Dear colleague,

The leaky layer of your buffer enters the substrate-ramp formula as a resistor. This letter follows that one assumption: where Ohm's law is used, what replaces the result to first order when it is dropped, and what the change amounts to at 100 V/s.

\textbf{The ohmic result.} Take a one-dimensional stack between a grounded channel and the substrate contact. A blocking layer of capacitance $C_b$ carries displacement current alone. In series with it lies a leaky layer of capacitance $C_C$ and resistance $R$ in parallel. Capacitances and charges are per unit area, and $R$ is resistance times area. The capacitances are constant, the stack starts without stored charge or voltage, and the applied voltage is $rt$. Voltages and currents are counted positive in the direction of the ramp, so $r>0$.

Let $V$ be the voltage across the leaky layer and $J(V)$ its conduction current density. The same total current crosses both layers:
\begin{equation}
C_b\left(r-\frac{dV}{dt}\right)=C_C\frac{dV}{dt}+J(V).
\label{eq:balance}
\end{equation}
This balance holds for any conduction law. Ohm's law enters at the next step, when $J=V/R$ is inserted. With $V(0)=0$ the solution is
\begin{equation}
V_{\rm lin}(t)=rRC_b\left(1-e^{-t/\tau}\right),\qquad \tau=R(C_b+C_C).
\label{eq:lin}
\end{equation}
For $t\ll\tau$ this becomes $V_{\rm lin}=rt\,C_b/(C_b+C_C)$, the capacitive division, from which $R$ has dropped out. For $t\gg\tau$ the leaky layer saturates at $V_\infty=rRC_b$, and the blocking layer takes up all further bias. The assumption therefore bears on the redistributed part of the sweep. It also makes $V_{\rm lin}/r$ a function of time alone, whatever the ramp rate.

\textbf{A conduction law without the assumption.} Suppose that carriers cross the leaky layer by forward and backward hops whose rates are proportional to $e^{V/V_0}$ and $e^{-V/V_0}$, with equal prefactors. The net current is their difference. Fixing its slope at $V=0$ to $1/R$ gives
\begin{equation}
J(V)=\frac{V_0}{R}\sinh\frac{V}{V_0}
=\frac{V}{R}\left(1+\frac{V^2}{6V_0^2}+\dots\right).
\label{eq:sinh}
\end{equation}
Ohm's law is the limit $V_0\to\infty$. Since $J$ is odd, reversing the ramp reverses every voltage and leaves the relative corrections unchanged.

\textbf{The first correction.} Set $x=t/\tau$, $v=V/V_\infty$ and $\kappa=V_\infty/V_0$. Equations (\ref{eq:balance}) and (\ref{eq:sinh}) become
\begin{equation}
\frac{dv}{dx}=1-\frac{\sinh(\kappa v)}{\kappa}
=1-v-\frac{\kappa^2}{6}v^3+O(\kappa^4).
\label{eq:scaled}
\end{equation}
Write $v=v_0-(\kappa^2/6)\,G(x)+O(\kappa^4)$ with $v_0=1-e^{-x}$. The terms of order $\kappa^2$ give
\begin{equation}
\frac{dG}{dx}+G=\left(1-e^{-x}\right)^3,\qquad G(0)=0.
\end{equation}
Multiplying by $e^{x}$ and integrating,
\begin{align}
G(x)&=e^{-x}\int_0^x e^{u}\left(1-e^{-u}\right)^3du\nonumber\\
&=1+\left(\frac32-3x\right)e^{-x}-3e^{-2x}+\frac12e^{-3x}.
\label{eq:G}
\end{align}
In volts, the first correction is
\begin{equation}
V-V_{\rm lin}=-\frac{(rRC_b)^3}{6V_0^2}\,G(t/\tau).
\label{eq:corr}
\end{equation}
The integrand is positive, so the correction lowers the leaky-layer voltage. At early times $G\to x^4/4$, while $v_0\to x$; at late times $G\to1$. At a fixed time the correction to $V/r$ grows as $r^2$. Two sweeps at different rates, compared at equal times, thus no longer fall on one curve of $V/r$.

The charge per area that has leaked to the interface between the layers is
\begin{equation}
\sigma=\int_0^t J\,dt'=C_b\,rt-(C_b+C_C)V.
\end{equation}
The lower voltage goes with a larger stored charge: $\sigma$ rises by $(C_b+C_C)$ times the drop in $V$.

\textbf{Your ramp.} Take a model buffer with assumed values $C_b=$ 3 nF/cm$^2$, $C_C=$ 9 nF/cm$^2$, $R=$ 0.1 G$\Omega\,$cm$^2$ and $V_0=$ 50 V, swept at 100 V/s to 300 V. The numbers below belong to this model. They follow from the formulas above:

\begin{center}
\begin{tabular}{ll}
Time constant $\tau$ & 1.20 s\\
Sweep duration & 3 s\\
Ohmic plateau $V_\infty$ & 30 V\\
$V_{\rm lin}$ at the end of the sweep & 27.5 V\\
First-order drop in $V$ at the end & 0.878 V\\
Drop relative to $V_{\rm lin}$ & 3.19\%\\
Ohmic interface charge at the end & 570 nC/cm$^2$\\
First-order rise of that charge & 10.5 nC/cm$^2$\\
Rise relative to the ohmic charge & 1.85\%
\end{tabular}
\end{center}

At $t=\tau$ the relative drop in $V$ is 0.637\%, smaller than at the end of the sweep.

The remainder of the expansion can be checked, because (\ref{eq:scaled}) has a closed solution. With $w=\tanh(\kappa v/2)$ it turns into the Riccati equation
\begin{equation}
\frac{dw}{dx}=\frac{\kappa}{2}(1-w^2)-w,
\end{equation}
and the solution that starts from zero is
\begin{equation}
w=\frac{\kappa T}{q+T},\qquad q=\sqrt{1+\kappa^2},\qquad T=\tanh\frac{qx}{2}.
\label{eq:closed}
\end{equation}
Then $V=2V_0\,\mathrm{artanh}\,w$. At the end of the sweep this gives a drop of 0.831 V below the ohmic value, so the first-order formula overstates the drop by 0.047 V.

\textbf{Which ramp rate exposes the assumption most?} Hold the final bias $V_s$ fixed and vary $r$. Then $x=V_s/(r\tau)$ at the end of the sweep, and $V_\infty=V_c/x$, where $V_c=V_sC_b/(C_b+C_C)$ is the capacitive share. The relative drop becomes
\begin{equation}
\delta=\frac{1}{6}\left(\frac{V_c}{V_0}\right)^2\frac{F(x)}{x^2},\qquad
F(x)=\frac{G(x)}{1-e^{-x}}.
\label{eq:delta}
\end{equation}
A slow ramp has $F\to1$ and $\delta\propto r^2$: the leaky layer holds little voltage, and its law is close to linear there. A fast ramp has $F\to x^3/4$ and $\delta\propto1/r$: little charge has time to leak. Both limits vanish, so the effect is largest in between.

The maximum can be bracketed. In (\ref{eq:G}) the cubed factor is largest at $u=x$, which gives $G\le(1-e^{-x})^4$. Hence $F/x^2$ exceeds neither $x$ nor $1/x^2$. Outside the interval from $x=1/10$ to $x=10$ it is thus below $1/10$. A numerical search inside that interval finds the larger value 0.108 at $x=$ 1.26.

For the model buffer this corresponds to a ramp of 199 V/s, where the first-order drop is 4.07\% of the ohmic voltage and the closed solution gives 3.87\%. Your 100 V/s lies on the slow side of that maximum. To test Ohm's law on this model buffer with the same final bias, raise the ramp rate towards the maximum and compare $V/r$ at equal times with the slower sweep.

The relative drop in $V$ at the end of the sweep rises with the ramp rate, passes through a maximum and falls again, both to first order and in the closed solution. The curves are drawn for the model buffer at a fixed final bias of 300 V, with $C_b=$ 3 nF/cm$^2$, $C_C=$ 9 nF/cm$^2$, $R=$ 0.1 G$\Omega\,$cm$^2$ and $V_0=$ 50 V. At the first-order maximum, marked by the vertical line, the closed solution lies slightly below the first-order curve.

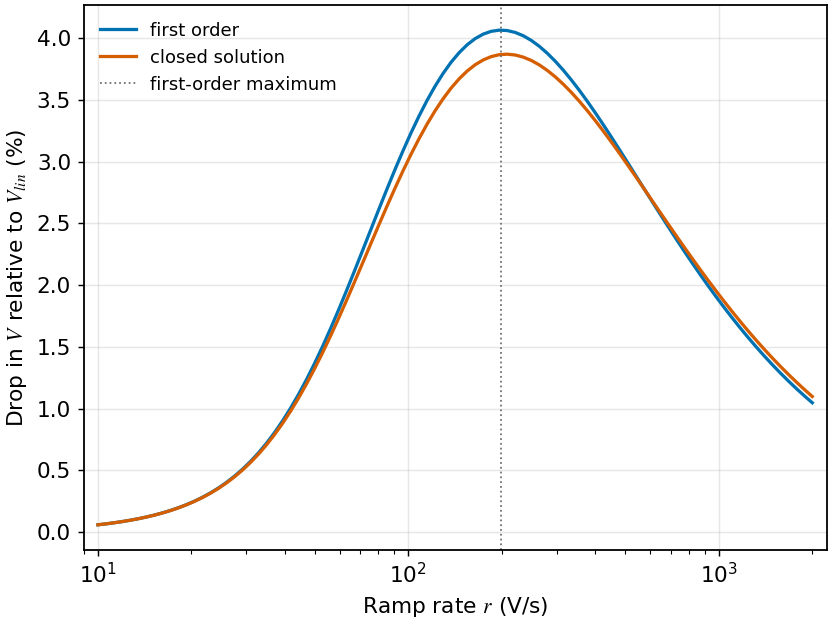

